## Energy per atom from the warming of an uncooled web

**Lecturer:** Aluminium is deposited on an uncooled polyester web of thickness $h_s$ = (12 ± 0.3) µm. Four runs at different constant rates each give a film of thickness $h_f$ = (30 ± 1) nm. The readings, made for this exercise, are the exposure time $\tau$ and the temperature rise $\Delta T$ at its end.

| Run | $\tau$ (s) | $\Delta T$ (K) |
|---|---|---|
| 1 | 0.10 | 53.3 |
| 2 | 0.20 | 55.6 |
| 3 | 0.30 | 59.4 |
| 4 | 0.40 | 61.7 |

Each rise has an error $\sigma$ = 0.5 K, each thickness has one calibration error common to all runs, and the times count as error-free. All errors are independent standard deviations. Find the energy $\varepsilon$ that each atom brings, kinetic plus condensation energy, counted from the solid film at the starting temperature.

**Student:** Without any material data?

**Lecturer:** Assume a model web of density $\rho$ = 1400 kg/m³ and specific heat $c$ = 1200 J/(kg K), and a film of atomic density $n_f$ = 6 × 10²⁸ m⁻³. Our results belong to this model. Take these values and $\varepsilon$ as constant and the temperature as uniform through the web. Let no heat leave a coated patch, and neglect the film's heat capacity.

The heat capacity per area is then $C=\rho c h_s$ = 20.2 J/(m² K). While the film has thickness $h(t)$, atoms arrive with flux $n_f\,dh/dt$, so the rise $\theta(t)$ obeys

$$C\frac{d\theta}{dt}=\varepsilon n_f\frac{dh}{dt}.$$

Integrating from $\theta=h=0$ gives

$$\Delta T=\frac{\varepsilon n_f h_f}{\rho c h_s}.\tag{1}$$

**Student:** The rate has vanished. Surely faster deposition heats more?

**Lecturer:** Twice the rate delivers twice the power for half the time. Without losses the web stores the same energy.

**Student:** Then the table contradicts you. Equation (1) gives 3.73 eV for run 1 and 4.31 eV for run 4.

**Lecturer:** So extend the model. Let the web also absorb a constant heat flux $q$ during exposure, the same in all runs. Adding $q$ to the right side of the balance gives

$$\Delta T=a+b\tau,\qquad a=\frac{\varepsilon n_f h_f}{C},\qquad b=\frac{q}{C}.\tag{2}$$

Equation (1) is now the intercept. With bars for means over the runs and $S=\sum_i(\tau_i-\bar\tau)^2$, least squares gives

$$b=\frac1S\sum_i(\tau_i-\bar\tau)\,\Delta T_i,\qquad a=\overline{\Delta T}-b\bar\tau.$$

**Student:** But nobody measured at zero exposure. What does the extrapolation cost?

**Lecturer:** Both estimates are linear in the readings. The mean rise has variance $\sigma^2/4$, the slope has variance $\sigma^2/S$, and the two are uncorrelated because $\sum_i(\tau_i-\bar\tau)=0$. Hence

$$\sigma_a^2=\sigma^2\left(\frac14+\frac{\bar\tau^2}{S}\right),\qquad \sigma_b^2=\frac{\sigma^2}{S}.$$

The term $\bar\tau^2/S$ is the cost. We find $a$ = (50.25 ± 0.61) K and $b$ = (29.0 ± 2.2) K/s. The slope exceeds ten times its error. The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 1.8, for two degrees of freedom.

**Student:** Then $\varepsilon$ is known to 1.2 percent, like $a$.

**Lecturer:** You have left out the thicknesses. Invert (2):

$$\varepsilon=\frac{\rho c h_s a}{n_f h_f},\qquad q=\rho c h_s b.$$

To first order, $\delta\varepsilon/\varepsilon=\delta a/a+\delta h_s/h_s-\delta h_f/h_f$. Independent errors add in quadrature, so

$$\left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_{h_s}}{h_s}\right)^2+\left(\frac{\sigma_{h_f}}{h_f}\right)^2,$$

and likewise $(\sigma_q/q)^2=(\sigma_b/b)^2+(\sigma_{h_s}/h_s)^2$. The results are

$\varepsilon$ = (3.51 ± 0.15) eV and $q$ = (585 ± 47) W/m².

The relative error of $\varepsilon$ is 4.3 percent. More runs cannot push it below the 4.2 percent from the two calibrations. An error in the assumed $\rho c/n_f$ rescales $\varepsilon$ in proportion and leaves the residuals unchanged.

**Student:** You also dropped the film's heat capacity.

**Lecturer:** Give each atom the Dulong–Petit value $3k_B$, with $k_B$ the Boltzmann constant. Energy conservation becomes

$$(C+3k_Bn_fh_f)\,\Delta T=\varepsilon n_fh_f+q\tau.$$

Both inferred parameters grow by the fraction $3k_Bn_fh_f/C$ = 0.37 percent, less than a tenth of the relative error of $\varepsilon$.

**Student:** And if the web loses heat after all?

**Lecturer:** Return to (2) and subtract a loss $H\theta$, with constant $H$, from its balance:

$$C\frac{d\theta}{dt}=\frac{\varepsilon n_fh_f}{\tau}+q-H\theta.$$

Its solution at $t=\tau$ is

$$\Delta T=(a+b\tau)\,\frac{1-e^{-x}}{x},\qquad x=\frac{H\tau}{C}.\tag{3}$$

To first order in $\tau$ this is $a+[b-aH/(2C)]\tau$: the intercept survives, while the slope mixes gain and loss. Fitting (3) with an assumed $H$ = 10 W/(m² K) gives $\varepsilon$ = 3.48 eV, $q$ = 921 W/m² and $\chi^2$ = 1.9.

**Student:** That fits about as well, so these data cannot rule out such a loss.

**Lecturer:** Correct. It moves $q$ by more than five times its quoted error, so that value rests on the premise of no loss. For this $H$ and these exposure times, $\varepsilon$ moves by less than a third of its error.

The two fitted curves of $\Delta T$ against $\tau$, the line (2) without loss and the curve (3) with $H$ = 10 W/(m² K) and $C$ = 20.2 J/(m² K), almost coincide across the four runs and part clearly only at longer exposures. Extended back to $\tau=0$, they reach nearly the same intercept, 50.2 K and 49.8 K, which is why $\varepsilon$ changes so little.

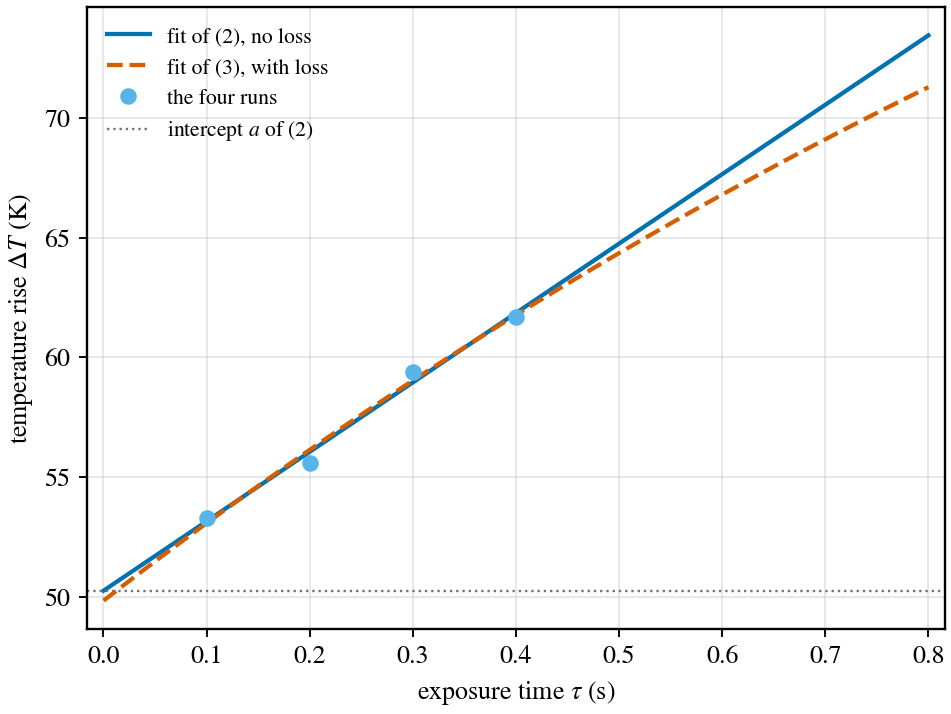

